# Hot-carrier spread with gate-length variation: limits and scaling

## (a) Model and relative variance

Let $X$ be the magnitude of the hot-carrier threshold shift of a short-channel pMOS transistor. Line-edge roughness makes the gate length $L$ normal across devices, with mean $L_0$ and standard deviation $s$. The premises are:

- at given $L$, the mean shift is $\mu(L)=\mu_0e^{-(L-L_0)/b}$;
- at given $L$, the number of defects is Poisson with mean $\mu(L)/h$;
- the steps are independent of each other and of the number, and exponential with mean $h$, which does not depend on $L$.

An exponential step has mean square $2h^2$. The compound Poisson variance is therefore
$$\operatorname{Var}(X|L)=\frac{\mu(L)}{h}\,2h^2=2h\,\mu(L).$$

Put $u=s^2/b^2$. The normal average gives
$$m=\langle\mu\rangle=\mu_0e^{u/2},\qquad \langle\mu^2\rangle=\mu_0^2e^{2u}=m^2e^{u}.$$

The law of total variance, $\operatorname{Var}X=\langle 2h\mu\rangle+\operatorname{Var}\mu$, divided by $m^2$, yields
$$\boxed{R=\frac{\operatorname{Var}X}{m^2}=\frac{2h}{m}+g,\qquad g=e^{s^2/b^2}-1}$$

## (b) Dimensional analysis

The voltages $h,m$ and the lengths $s,b$ form two independent dimensionless groups, $h/m$ and $s/b$. Hence $R$ depends on these two alone. For $s>0$, define $m_c=2h/g$. Then
$$R=g\left(1+\frac{m_c}{m}\right),$$
so $R/g$ is a function of $m/m_c$ alone.

## (c) Regimes, with $r=\sqrt R$

**Mean shift and step size.** Expanding the square root gives
$$m\ll m_c:\quad r=\sqrt{\frac{2h}{m}}\left(1+\frac{gm}{4h}+\dots\right),$$
$$m\gg m_c:\quad r=\sqrt g+\frac{h}{m\sqrt g}+\dots$$

Small $h$ at fixed $m$ is the second regime and large $h$ the first. Since $2h/m>0$, growth of $m$ at fixed $h,s,b$ cannot bring $r$ below $\sqrt g$.

**Length spread and decay length, at fixed $m$.**
$$s\ll b:\quad R=\frac{2h}{m}+\frac{s^2}{b^2}+\frac{s^4}{2b^4}+\dots$$
$$s\gg b:\quad R=e^{s^2/b^2}\left[1+\left(\frac{2h}{m}-1\right)e^{-s^2/b^2}\right]$$

The second form is an identity; its leading term dominates when $e^{s^2/b^2}$ is large against both 1 and $2h/m$. Large $b$ at fixed $s$ is the first regime, small $b$ the second.

**Length spread at fixed nominal shift $\mu_0$.** Now $m$ also changes with $s$. With $\kappa=h/\mu_0$,
$$R=2\kappa e^{-u/2}+e^u-1=2\kappa+(1-\kappa)u+\frac{2+\kappa}{4}u^2+\dots$$

For $\kappa\le1$, $R$ rises with $u$. For $\kappa>1$, where the nominal device has fewer than one defect on average, $R$ first falls, because roughness raises the mean. Setting $dR/du=e^u-\kappa e^{-u/2}=0$ gives
$$u_*=\tfrac23\ln\kappa,\qquad R_*=3\kappa^{2/3}-1.$$
The absolute variance $2hm+m^2g$ still rises with $u$, since $m$ and $g$ both do.

## (d) Crossovers

The defect and length terms are equal at $m=m_c$, or at fixed $m$ at $s=s_c$:
$$m_c=\frac{2h}{e^{s^2/b^2}-1},\qquad s_c=b\sqrt{\ln\left(1+\frac{2h}{m}\right)}.$$

Their limits are
$$s\ll b:\quad m_c=\frac{2hb^2}{s^2}\left(1-\frac{s^2}{2b^2}+\dots\right),$$
$$h\ll m:\quad s_c=b\sqrt{\frac{2h}{m}}\left(1-\frac{h}{2m}+\dots\right).$$

The logarithmic slope locates the first crossover:
$$\frac{d\ln r}{d\ln m}=-\frac{1}{2(1+m/m_c)}.$$
It runs from $-1/2$ through $-1/4$ at $m_c$ to 0.

The length term itself passes from quadratic to exponential growth on the scale $s=b$, where $g=e-1$ while its quadratic approximation equals 1.

## (e) Numbers for the pMOS model

Assumed parameters are $h=$ 2 mV, $b=$ 10 nm and $s=$ 2 nm. They give $g=$ 0.0408 and $m_c=$ 98.0 mV; the leading form $2hb^2/s^2$ gives 100 mV.

| $m$ (mV) | $2h/m$ | $g$ | $R$ | $r$ |
|---|---|---|---|---|
| 10 | 0.400 | 0.0408 | 0.441 | 0.664 |
| 50 | 0.0800 | 0.0408 | 0.121 | 0.348 |
| 250 | 0.0160 | 0.0408 | 0.0568 | 0.238 |

The first two rows lie below $m_c$, where the defect term is the larger; the third lies above it, where the length term is. The floor is $\sqrt g=$ 0.202.

At $m=$ 50 mV the terms would be equal for $s_c=$ 2.77 nm. The assumed $s$ is smaller, in agreement with the second row.

How does the relative spread $r$ pass from the defect limit to the length floor as the mean shift $m$ grows? The plot shows $r$ against $m$ at fixed $h=$ 2 mV, $b=$ 10 nm and $s=$ 2 nm, together with the two limiting forms. The full curve follows $\sqrt{2h/m}$ at small $m$, passes a factor $\sqrt2$ above the crossing of the two limits at $m_c$, and levels off towards $\sqrt g$.

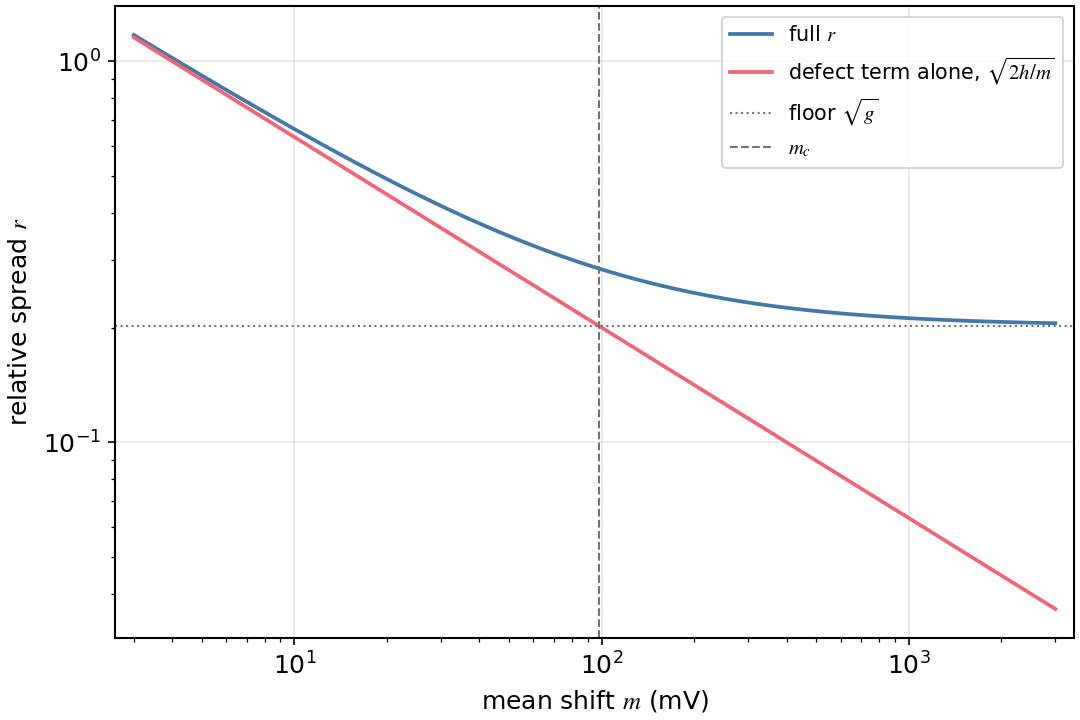

For a nominal shift $\mu_0=$ 1 mV, $\kappa=$ 2. The relative variance then falls from 4 at $s=0$ to its minimum 3.76 at $s=b\sqrt{u_*}=$ 6.80 nm. These values belong to the model with the assumed parameters.